Switching threshold of a CMOS inverter at 77 K: solution key

Problem and conventions

A long-channel silicon CMOS inverter runs from VDD = 1.8 V at 77 K. Find its switching threshold VM, the voltage at which Vin = Vout in static operation without load current.

The transistors are models with assumed thresholds VTn = 0.60 V and VTp = −0.65 V and assumed gain factors kn = 0.9 mA/V² and kp = 0.4 mA/V². For comparison at 300 K, assume the same ratio kn/kp and thresholds of smaller magnitude, VTn = 0.45 V and VTp = −0.50 V. All numerical results belong to this model.

Each source is tied to its body, the nMOS source to ground and the pMOS source to VDD. Both thresholds are values of the gate-to-source voltage VGS, so VTn > 0 and VTp < 0. The overdrive u is VGS − VTn for the nMOS and VTp − VGS for the pMOS. With d = |VDS| and no channel-length modulation, the drain current has the magnitude

I = 0 for u ≤ 0 (cut-off),
I = k(ud − d²/2) for 0 ≤ d < u (triode),
I = ku²/2 for d ≥ u > 0 (saturation).

Define r = √(kn/kp) and Δ = VDD − VTn − |VTp|, and require Δ > 0. At 77 K, r = 1.50 and Δ = 0.550 V.

1. Wrong attempt (its result is incorrect)

Put Vin = Vout = V and take both devices as saturated:

In = (kn/2)(V − VTn)²,   (W1)
Ip = (kp/2)(VDD − V − VTp)².   (W2)

Equate the currents and take square roots:

r(V − VTn) = VDD − V − VTp.   (W3)

Call the solution VW:

VW = (VDD − VTp + rVTn)/(1 + r).   (W4)

Inserting VTp = −0.65 V gives the wrong answer VW = 1.34 V.

2. The symptom

At Vin = VW the pMOS source-to-gate voltage is VDD − VW = 0.460 V, below |VTp| = 0.650 V. The pMOS is therefore cut off, although the attempt took it as saturated. At Vout = VW the nMOS draws 0.246 mA, which nothing supplies. Kirchhoff's current law fails at the output.

A symmetry check also exposes the mistake. For kn = kp and VTn = |VTp| = VT, replacing every node voltage V by VDD − V exchanges the roles of the transistors, so the threshold must be VDD/2. Equation (W4) gives VDD/2 + VT instead.

3. The faulty line

The fault enters in (W2). It subtracts VTp, a threshold defined for VGS, from the opposite voltage VSG = VDD − V. Since VGS = V − VDD, the correct overdrive is

up = VTp − VGS = VDD − V + VTp = VDD − V − |VTp|.

Line (W2) adds |VTp| where it should subtract it, overstating the overdrive by 2|VTp|. Lines (W3) and (W4) inherit the error.

4. Mended derivation

At Vin = Vout = V the overdrives are un = V − VTn and up = VDD − V − |VTp|, so

un + up = Δ.   (1)

Because Δ > 0, at least one transistor conducts, and current balance then requires both to conduct. Both are saturated, since d = V > un for the nMOS and d = VDD − V > up for the pMOS. Hence kn un²/2 = kp up²/2. Both overdrives are positive, which selects the root

r un = up.   (2)

Equations (1) and (2) give un = Δ/(1 + r) and up = rΔ/(1 + r). With VM = VTn + un,

VM = (VDD − |VTp| + rVTn)/(1 + r).   (3)

This holds for the stated square-law devices with VTn > 0, VTp < 0 and Δ > 0. It lies between VTn and VDD − |VTp| and reduces to VDD/2 in the symmetric case.

The correct answer at 77 K is VM = 0.820 V. The overdrives are un = 0.220 V and up = 0.330 V, and each transistor carries 0.0218 mA.

5. Size of the error

Subtracting (3) from (W4) gives

VW − VM = 2|VTp|/(1 + r).   (4)

At 77 K the wrong answer is too high by 0.520 V, or 63% of VM. At 300 K, VM = 0.790 V and VW = 1.19 V, an error of 0.400 V. At fixed r the error grows in proportion to |VTp|, so it is larger in the cooled inverter. The attempt also exaggerates the rise of the switching threshold on cooling: 150 mV instead of 30 mV.

By (4), the true pMOS overdrive at Vin = VW is (rΔ − 2|VTp|)/(1 + r). The wrong answer thus falls in cut-off when 2|VTp| ≥ rΔ. This condition is met at 77 K but not at 300 K, where a check for cut-off alone would miss the slip.

The wrong answer VW is compared with the true threshold VM in the figure as |VTp| varies, with VDD = 1.8 V, VTn = 0.60 V and r = 1.50 held fixed. The two agree only as |VTp| → 0; VM then falls while VW rises, and the gap reaches 0.520 V at the cooled inverter's |VTp| = 0.650 V. The pMOS is cut off above the line VDD − |VTp|, which VW crosses at |VTp| = 0.514 V; to the left of this crossing VW is still wrong, but the pMOS conducts.

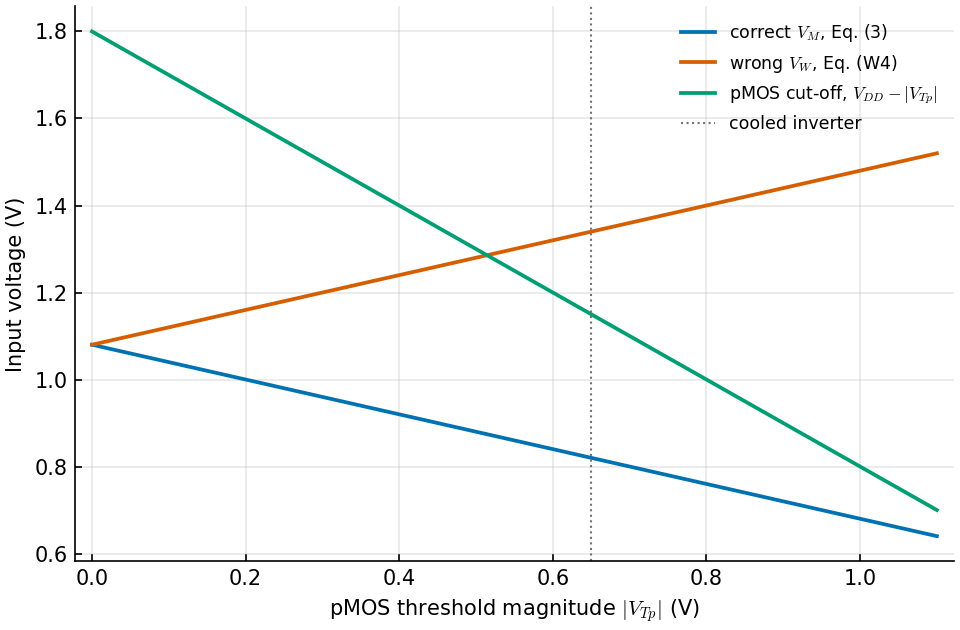

Finally, the input Vin = 1.0 V lies between VM and VW, so the attempt predicts a high output. With the overdrives evaluated at this input, the balance of a triode nMOS and a saturated pMOS reads

kn(un Vout − Vout²/2) = kp up²/2.

The root with Vout < un is

Vout = un − √(un² − up²/r²) = 12.7 mV.

It also satisfies VDD − Vout > up, confirming both operating regions. The output is low: at this input the slip predicts the opposite logic state.